# Noniterative triples correction to EOM-CCSD excitation energies

With the CCSD ground state held fixed, triply excited determinants $|K\rangle$ shift an excitation energy $\omega$ of equation-of-motion CCSD (EOM-CCSD) by

$$\delta\omega=\sum_K\frac{\langle0|L\bar H|K\rangle\,\langle K|[\bar H,R']|0\rangle}{\omega-D_K}\tag{1}$$

to second order in their coupling to the singles and doubles. Equation (1) follows both from Löwdin partitioning and from the small oscillations of the cluster amplitudes. It is size-intensive: a noninteracting spectator leaves it unchanged.

## Conventions

We set $\hbar=1$. The reference determinant is $|0\rangle$. Mutually commuting excitation operators $\tau_\mu$ generate the orthonormal determinants $|\mu\rangle=\tau_\mu|0\rangle$, whose rank is the number of excited electrons. $P$ projects on ranks 0 to 2 and $Q$ on the triples.

With the CCSD cluster operator $T=T_1+T_2$, define $\bar H=e^{-T}He^{T}$ and $\bar H_N=\bar H-E_{\rm CC}$. The CCSD energy and amplitude equations are

$$P\bar H_N|0\rangle=0.\tag{2}$$

They place no condition on the ground-state triples moments $M_K=\langle K|\bar H|0\rangle$.

Let $\omega\neq0$ be a simple eigenvalue of $P\bar H_NP$, with right vector $R|0\rangle$, left vector $\langle0|L$ and $\langle0|LR|0\rangle=1$. Write $R=r_0+R'$, where $R'=R_1+R_2$. By (2), $L$ has no reference component. The two factors in (1) are abbreviated as

$$\ell_K=\langle0|L\bar H|K\rangle,\qquad m_K=\langle K|[\bar H,R']|0\rangle.$$

The commutator is the connected part of $\bar HR'$.

The block $Q\bar H_NQ$ is replaced by a diagonal matrix with entries $D_K\neq\omega$. For the triple $ijk\to abc$, these are either the diagonal elements $\langle K|\bar H_N|K\rangle$ or the Fock differences $f_{aa}+f_{bb}+f_{cc}-f_{ii}-f_{jj}-f_{kk}$. A parameter $\lambda$ multiplies both blocks that couple $P$ and $Q$, and is set to 1 after the expansion.

Both routes use one consequence of (2). If $\mu$ has rank at most 3 and $\nu$ has rank at least 1, then $\langle\mu|\tau_\nu$ is zero or lies in $P$. Hence $\langle\mu|\tau_\nu\bar H_N|0\rangle=0$, and

$$\langle\mu|[\bar H,\tau_\nu]|0\rangle=\langle\mu|\bar H_N|\nu\rangle.\tag{3}$$

Holding the ground state fixed means replacing $H$ by

$$H'=H-\sum_KM_K\tau_K,\qquad \bar H'=\bar H-\sum_KM_K\tau_K.\tag{4}$$

The second form follows because $\tau_K$ commutes with $T$. The triples moments of $\bar H'$ vanish.

## Route 1: Löwdin partitioning

**Fold the triples.** Restrict the eigenproblem of $\bar H_N$ to $P+Q$. With eigenvalue $z$ and blocks $H_{PP}=P\bar H_NP$ and so on,

$$H_{PP}c_P+\lambda H_{PQ}c_Q=zc_P,\qquad \lambda H_{QP}c_P+H_{QQ}c_Q=zc_Q.$$

Where $z-H_{QQ}$ is invertible, the second equation gives $c_Q=\lambda(z-H_{QQ})^{-1}H_{QP}c_P$. The first becomes

$$\left[H_{PP}+\lambda^2\Sigma(z)\right]c_P=zc_P,\qquad \Sigma(z)=H_{PQ}(z-H_{QQ})^{-1}H_{QP}.$$

**Project on the left vector.** Since $\langle0|LH_{PP}=\omega\langle0|L$,

$$z-\omega=\lambda^2\,\frac{\langle0|L\,\Sigma(z)|c_P\rangle}{\langle0|L|c_P\rangle}.$$

The folded problem depends on $\lambda$ through $\lambda^2$, and $\omega$ is simple. Therefore $z=\omega+O(\lambda^2)$ and $c_P=R|0\rangle+O(\lambda^2)$, so that

$$z-\omega=\lambda^2\langle0|L\,\Sigma(\omega)R|0\rangle+O(\lambda^4).$$

The right side contains known EOM-CCSD quantities, and no iteration is needed.

**Insert the diagonal.** By (3), $\langle K|\bar H_NR|0\rangle=m_K+r_0M_K$. The total energy of the excited state thus shifts by

$$\delta E=\sum_K\frac{\ell_K\,(m_K+r_0M_K)}{\omega-D_K}.\tag{5}$$

The ground state has eigenvalue 0, right vector $|0\rangle$ and a left vector $\langle0|(1+\Lambda)$, where $\Lambda$ is a sum of single and double de-excitations. If this eigenvalue is simple and $D_K\neq0$, the same steps give

$$\delta E_0=-\sum_K\frac{\langle0|(1+\Lambda)\bar H|K\rangle\,M_K}{D_K}.\tag{6}$$

**Fix the ground state.** Acting on an excited determinant, $\tau_K$ gives zero or rank 4 and higher. Within $P+Q$, the replacement (4) therefore sets the elements $M_K$ to zero and leaves every other element unchanged. Then $\delta E_0=0$, and (5) is itself the shift of the excitation energy:

$$\delta\omega=\sum_K\frac{\ell_Km_K}{\omega-D_K}.$$

This is (1).

## Route 2: small oscillations of the amplitudes

**Equations of motion.** Take the time-dependent state

$$|\Psi(t)\rangle=e^{\phi(t)}e^{T+X(t)}|0\rangle,\qquad X=\sum_\mu x_\mu(t)\tau_\mu,$$

where $\phi$ is a scalar and $\mu$ runs over singles, doubles and triples. Insert it in $i\partial_t|\Psi\rangle=H'|\Psi\rangle$, multiply by $e^{-\phi}e^{-T-X}$ and project on $\langle\mu|$. The term in $\dot\phi$ is proportional to $|0\rangle$ and drops out:

$$i\dot x_\mu=\langle\mu|e^{-X}\bar H'e^{X}|0\rangle=\langle\mu|\bar H'|0\rangle+\sum_\nu\langle\mu|[\bar H,\tau_\nu]|0\rangle\,x_\nu+O(x^2).$$

The commutator contains $\bar H$ in place of $\bar H'$ because $[\tau_K,\tau_\nu]=0$. The constant term vanishes by (2) for singles and doubles, and by (4) for triples. Thus $X=0$ is stationary, and we identify the frequencies of small oscillations about it with excitation energies.

**Normal modes.** Put $x=(a,b)\,e^{-i\Omega t}$, with $a$ the singles and doubles and $b$ the triples. With the diagonal triples block,

$$\Omega a=Ja+\lambda Bb,\qquad \Omega b_K=D_Kb_K+\lambda(Ca)_K,$$

where $J$, $B$ and $C$ are blocks of the commutator matrix. By (3), $J$ is the singles and doubles block of $\bar H_N$. By (2), the coefficient vectors $r$ of $R'$ and $l$ of $L$ satisfy $Jr=\omega r$, $lJ=\omega l$ and $lr=1$.

**Expand the mode.** Write $\Omega=\omega+\lambda\Omega_1+\lambda^2\Omega_2+\dots$, and expand $a$ and $b$ likewise, with $a^{(0)}=r$, $b^{(0)}=0$ and $la=1$. At first order,

$$(J-\omega)a^{(1)}=\Omega_1r,\qquad (\omega-D_K)\,b_K^{(1)}=(Cr)_K.$$

Multiplying the first equation by $l$ gives $\Omega_1=0$. Since $\omega$ is simple and $la^{(1)}=0$, it follows that $a^{(1)}=0$. The second equation gives the amplitude of each triple driven at frequency $\omega$. At second order,

$$(J-\omega)a^{(2)}+Bb^{(1)}=\Omega_2r.$$

Multiplying by $l$ removes the unknown $a^{(2)}$:

$$\Omega_2=\sum_K\frac{(lB)_K\,(Cr)_K}{\omega-D_K}.$$

Here $(Cr)_K=m_K$ by definition, and $(lB)_K=\ell_K$ by (3). Hence $\Omega_2$ equals (1).

## Size intensivity

Let fragments A and B not interact, with localised orbitals and a product reference. Then $T=T_A+T_B$ and $\bar H_N=\bar H_A+\bar H_B$, each term having its own CCSD energy subtracted. Take $\omega$ to be an excitation energy of A, and let $\omega$ and 0 remain simple eigenvalues for the pair.

1. By (2), $\bar H_B|0\rangle$ has rank 3 or higher. The determinants of $P$ with B unexcited therefore span an invariant subspace of $H_{PP}$, as do those with A unexcited.
2. It follows that $R$ is the vector of isolated A, and that $L$ restricted to the first subspace is that of isolated A. On the second subspace $L$ vanishes, because $\omega$ is not an eigenvalue there.
3. Since $[\bar H,R']=[\bar H_A,R']$, the factor $m_K$ vanishes unless $K$ lies wholly on A.
4. For such a triple, $\bar H_B|K\rangle$ lies outside $P$ and $\bar H_A|K\rangle$ leaves B unexcited. So $\ell_K$ has its value in isolated A. So does $D_K$, for either choice of diagonal.

Equation (1) is therefore independent of B.

The moments $M_K$ vanish for triples shared between the fragments. For triples wholly on B, the argument of step 4 together with step 2 gives $\ell_K=0$. Thus (5), including its $r_0$ term, is also independent of B. The same argument applied to $1+\Lambda$, which restricts to the left ground state of each fragment, gives $\delta E_0=\delta E_0^A+\delta E_0^B$. The total-energy difference is then

$$\delta E-\delta E_0=\delta\omega+r_0\sum_{K\in A}\frac{\ell_KM_K}{\omega-D_K}-\delta E_0^A-\delta E_0^B.\tag{7}$$

The last term makes this difference depend on the spectator. In the excited state the spectator's moments also enter through $R'\bar H_B|0\rangle$, which has rank 4 or higher and is excluded from $Q$.

## A model doubly excited state

Consider a three-electron model of the CH$^+$ kind, a hydride ion with a $\sigma^2\to\pi^2$ excitation. The operator $\tau_2$ moves the pair, and $n_2$ is half the $\pi$ occupation. The operator $\tau_1$ promotes a third electron within a separate pair of orbitals, with upper occupation $n_1$. The Hamiltonian is

$$H=\epsilon_1n_1+\epsilon_2n_2+g(\tau_2+\tau_2^\dagger)+v\,n_2(\tau_1+\tau_1^\dagger)+Un_1n_2.$$

With $W=\sqrt{\epsilon_2^2+4g^2}$, equation (2) is solved by $T=t_2\tau_2$, where $t_2=(\epsilon_2-W)/2g$ and $E_{\rm CC}=gt_2$. In the basis $|0\rangle$, $\tau_1|0\rangle$, $\tau_2|0\rangle$, $|K\rangle=\tau_1\tau_2|0\rangle$,

$$\bar H_N=\begin{pmatrix}0&0&g&0\\0&\epsilon_1&0&g\\0&vt_2&W&v\\vt_2&Ut_2&v&W+\epsilon_1+U\end{pmatrix}.$$

The doubly excited state has $\omega=W$, $R'=\tau_2$ and $r_0=g/W$. Its left vector has singles coefficient $vt_2/(W-\epsilon_1)$ and doubles coefficient 1. With $m_K=v$ and $M_K=vt_2$,

$$\delta\omega=\frac{v^2}{W-D_K}\left(1+\frac{gt_2}{W-\epsilon_1}\right),\qquad \delta E_0=\frac{gt_2v^2}{WD_K}\left(1-\frac{gt_2}{\epsilon_1}\right).$$

The $\bar H$ diagonal is $D_K=W+\epsilon_1+U$. The two-electron terms are normal-ordered with respect to $|0\rangle$, so the Fock diagonal is $\epsilon_1+\epsilon_2$.

We assume $\epsilon_1=$ 14 eV, $\epsilon_2=$ 8 eV, $g=$ 1.5 eV, $v=$ 2 eV and $U=$ 1 eV. The results belong to this model and are not predictions for CH$^+$.

| Treatment | Excitation energy (eV) |
|---|---|
| EOM-CCSD | 8.544 |
| With (1), Fock diagonal | 8.232 |
| With (1), $\bar H$ diagonal | 8.264 |
| With (7), $\bar H$ diagonal, no spectator | 8.278 |
| Diagonalisation of $H$ | 8.285 |

Each corrected value is closer to the diagonalisation than EOM-CCSD is.

Stopping at second order in the coupling to the triples makes each correction in this model proportional to $v^2$, while the EOM-CCSD value $W$ does not depend on $v$. The figure shows the five treatments as functions of $v$, with $\epsilon_1=$ 14 eV, $\epsilon_2=$ 8 eV, $g=$ 1.5 eV and $U=$ 1 eV held fixed. All three corrected curves follow the fall of the exact excitation energy, which EOM-CCSD misses, but overshoot it increasingly as $v$ grows, most of all with the Fock diagonal.

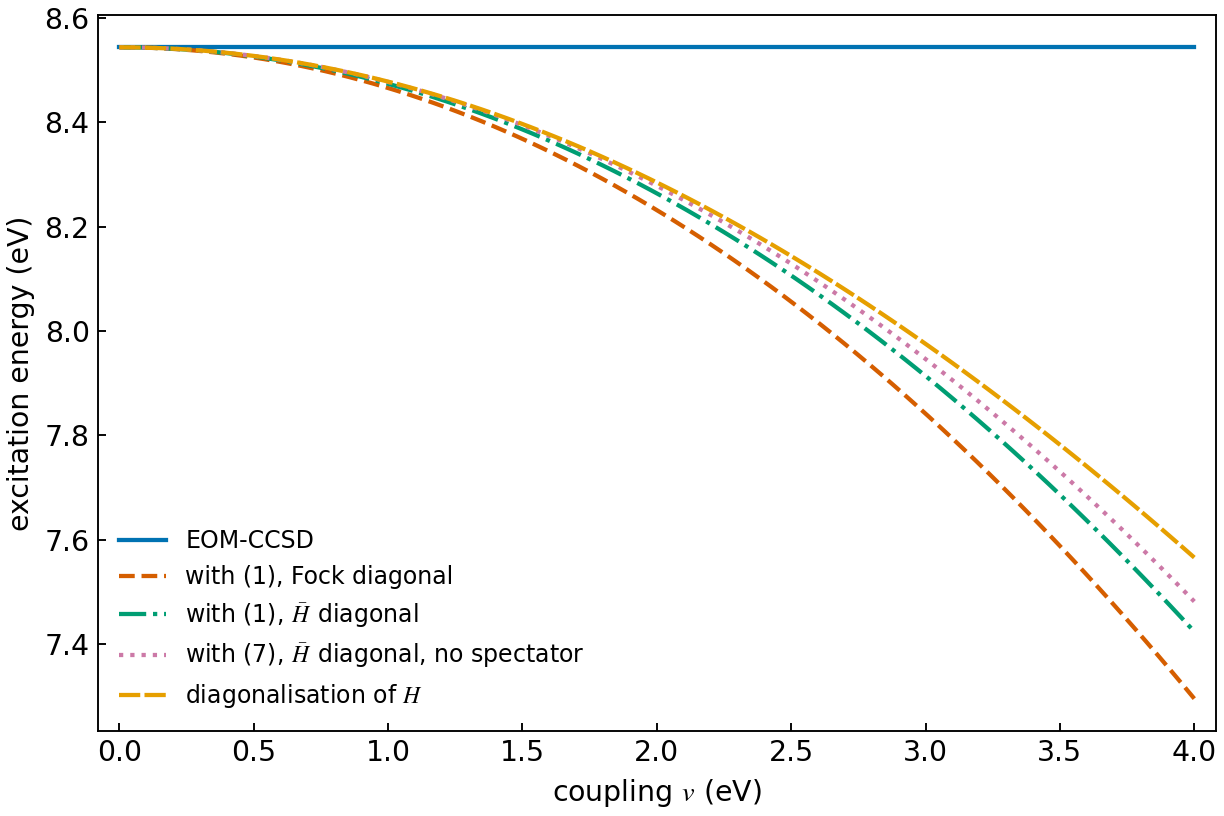

Now add spectators, each a copy of the model with all energies multiplied by an assumed factor of 1.2. With the $\bar H$ diagonal, each spectator raises (7) by 6.62 meV. With 100 spectators, (7) gives an excitation energy of 8.940 eV, while (1) still gives 8.264 eV.

## What each route assumes

**Both routes** assume that the CCSD equations (2) hold, that $\omega$ is simple and nonzero, and that no $D_K$ equals $\omega$. Both discard ranks above 3, replace the triples block by a diagonal, and stop at second order in $\lambda$. The order is counted in the $P$–$Q$ coupling, with $T$ unchanged.

**Route 1** treats excitation energies as differences of eigenvalues of $\bar H_N$ in $P+Q$. It yields the total-energy shifts (5) and (6) without using (4). Equation (6) additionally needs a simple ground-state eigenvalue and $D_K\neq0$. The replacement (4) enters at the last step, where it removes both the $r_0$ term and $\delta E_0$ from (7).

**Route 2** treats excitation energies as normal-mode frequencies of the projected amplitude equations, linearised in $X$. It needs (4) from the start, because with $H$ the triples equations contain the constant source $M_K$ and $X=0$ is not stationary. Its matrix is built from commutators, so it gives the connected form (1) directly, without $r_0$, $\Lambda$ or a ground-state energy correction.